Period and decay of the quantum oscillation in film energy

LECTURER: Take a metal film of thickness L as free electrons of mass m between hard walls at z = 0 and z = L. The temperature is zero. The substrate is an electron reservoir that holds the Fermi level E_F = ħ²k_F²/(2m), measured from the bottom of the film's band. Ω is the grand potential per area. How does it oscillate with L?

STUDENT: Here is my attempt. I mark it WRONG from the start, because you have told me it is, but I intend to defend it.

WRONG ATTEMPT
(1) A standing wave must fit between the walls, so k_n L = 2πn with n = 1, 2, 3, …
(2) The subband bottoms are E_n = E_F (n/ν)², with ν = k_F L/(2π).
(3) Each subband has the two-dimensional density of states g = m/(πħ²), both spins included. Filling it to E_F contributes −∫ g (E_F − E) dE from E_n to E_F, which is −(g/2)(E_F − E_n)². Hence
Ω = −(g/2) E_F² Σ (1 − n²/ν²)², summed over 1 ≤ n ≤ ν.
(4) Poisson summation gives the leading oscillation
Ω_osc = [g E_F²/(π³ν²)] Σₚ sin(2πpν)/p³, with p = 1, 2, 3, …
(5) With g E_F = k_F²/(2π) this becomes
Ω_osc = [2E_F/(π²L²)] Σₚ sin(p k_F L)/p³.
WRONG ANSWER: the period is 2π/k_F, the Fermi wavelength λ_F.

LECTURER: Test it on a thick film. For large ν the sum in (3) tends to ν ∫₀¹ (1 − x²)² dx = 8ν/15. What is Ω/L then?

STUDENT: With my ν, Ω/L = −(4/15) g E_F² ν/L = −k_F³E_F/(15π²).

LECTURER: The bulk electron gas has density N_e = k_F³/(3π²) and energy density (3/5)N_e E_F. Subtract N_e E_F and you get −(2/5)N_e E_F = −2k_F³E_F/(15π²). Your film has half the bulk value, however thick it is. That is the symptom.

STUDENT: A factor of two could be a lost spin. That would change the height of the oscillation and leave my period alone.

LECTURER: Both spins are already in g. Look at sin(πz/L) instead. It vanishes at both walls. Is it in your list?

STUDENT: It has kL = π. My list starts at 2π, so no.

LECTURER: Then line (1) is the faulty line. The wave sin(kz) vanishes at z = 0, and the second wall demands sin(kL) = 0, so k_n L = πn. You kept every second state. Whole half-waves fit, not whole waves alone.

STUDENT: But a wave with wavenumber k_F does repeat after λ_F. Make the film thicker by λ_F and the wave meets the wall in the same phase.

LECTURER: It does, so λ_F is a repeat distance, but it is not the shortest one. After λ_F/2 the sine has changed sign, and the condition sin(k_F L) = 0 is unaffected by a sign. One more subband bottom passes E_F each time L grows by π/k_F.

STUDENT: Then redo the sum. I quoted line (4) without proof.

LECTURER: Here is the mended derivation, with ν = k_F L/π. Let f(n) = (1 − n²/ν²)² for |n| ≤ ν and zero outside. This function is even and continuous, and its Fourier coefficients fall fast enough for the series to converge. Poisson summation over all integers, halved after removing n = 0, gives

Σ f(n) over n ≥ 1 = 8ν/15 − 1/2 + 2ν Σₚ J(aₚ),

where aₚ = 2πpν = 2p k_F L and J(a) = ∫₀¹ (1 − x²)² cos(ax) dx. Integrating by parts,

J(a) = −8 sin(a)/a³ − 24 cos(a)/a⁴ + 24 sin(a)/a⁵.

STUDENT: The first term goes as 1/L³. Where does an inverse square come from?

LECTURER: From the factor 2ν in front, which returns one power of L. Multiply by −(g/2)E_F² and keep the first term, which leads as k_F L → ∞:

Ω_osc = g E_F² Σₚ 8ν sin(aₚ)/aₚ³ = [g E_F²/(π³ν²)] Σₚ sin(2πpν)/p³.

So your line (4) was sound. Insert g E_F = k_F²/(2π) and the right ν:

Ω_osc = [E_F/(2π²L²)] Σₚ sin(2p k_F L)/p³.

The product L²Ω_osc repeats when 2k_F L grows by 2π. The p = 1 term is present, so no shorter period exists. The period is π/k_F = λ_F/2, and the envelope falls as 1/L². The other two terms of J give contributions in 1/L³ and 1/L⁴.

STUDENT: And the thick film?

LECTURER: The right ν is twice yours, so the term 8ν/15 doubles and the bulk value comes out.

STUDENT: Now a case: a metal film that grows in whole atomic layers. Does half a wavelength matter there?

LECTURER: Let us work it out for a model of such a film, with hard walls on both sides, an assumed E_F of 7 eV, an assumed layer spacing d of 0.26 nm and the free-electron mass. The numbers belong to this model, not to a particular metal. The right period is 0.232 nm. Yours is 0.464 nm, too long by a factor of 2.

STUDENT: Both are lengths I can't stop at, if I add whole layers.

LECTURER: So sample the formula at L = Nd, with N an integer. For a period Λ the phase advances by 2πd/Λ per layer. Taking away 2π per layer changes none of the sines. What remains is 2π(d − Λ)/Λ, which is smaller than π in magnitude for both values of Λ here. The layer points therefore lie on a slow curve, apart from the 1/L² envelope, with a period of Λ/|d − Λ| layers:

right, Λ = λ_F/2: 8.21 layers
wrong, Λ = λ_F: 2.28 layers

STUDENT: So in layers the mistake isn't a factor of 2 at all.

LECTURER: No. The wrong count is shorter than the right one, although the wrong Λ is longer. Sampling has turned the order round.

STUDENT: What about the energy itself? Perhaps my formula still gets the sign.

LECTURER: Take 10 layers, so L = 2.60 nm. The results for the oscillating part are:

mended formula: 52.1 meV/nm²
wrong formula: −113 meV/nm²
subband sum with k_n L = πn, less its smooth part: 52.4 meV/nm²

The third line uses no Poisson series. It is the finite sum over occupied subbands, with 8ν/15 − 1/2 subtracted before multiplying by −(g/2)E_F².

L²Ω_osc is plotted here against the thickness L/d, taken as continuous, with E_F = 7 eV and d = 0.26 nm held fixed. The mended formula stays close to the subband sum, while the wrong formula swings more widely and needs twice the added thickness to repeat. At 10 layers the wrong curve lies below zero and the other two lie above it.

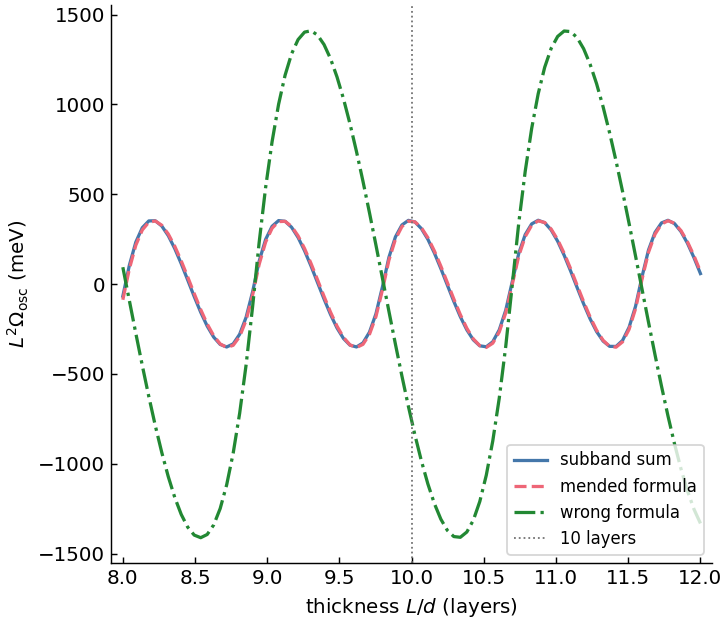

STUDENT: It sides with you. Mine has the opposite sign, so at this thickness I would have called a film costly when it is favoured, or the reverse.

LECTURER: The reverse: your formula lowers Ω here, and the subband sum raises it. The whole error comes from line (1), where πn was written as 2πn.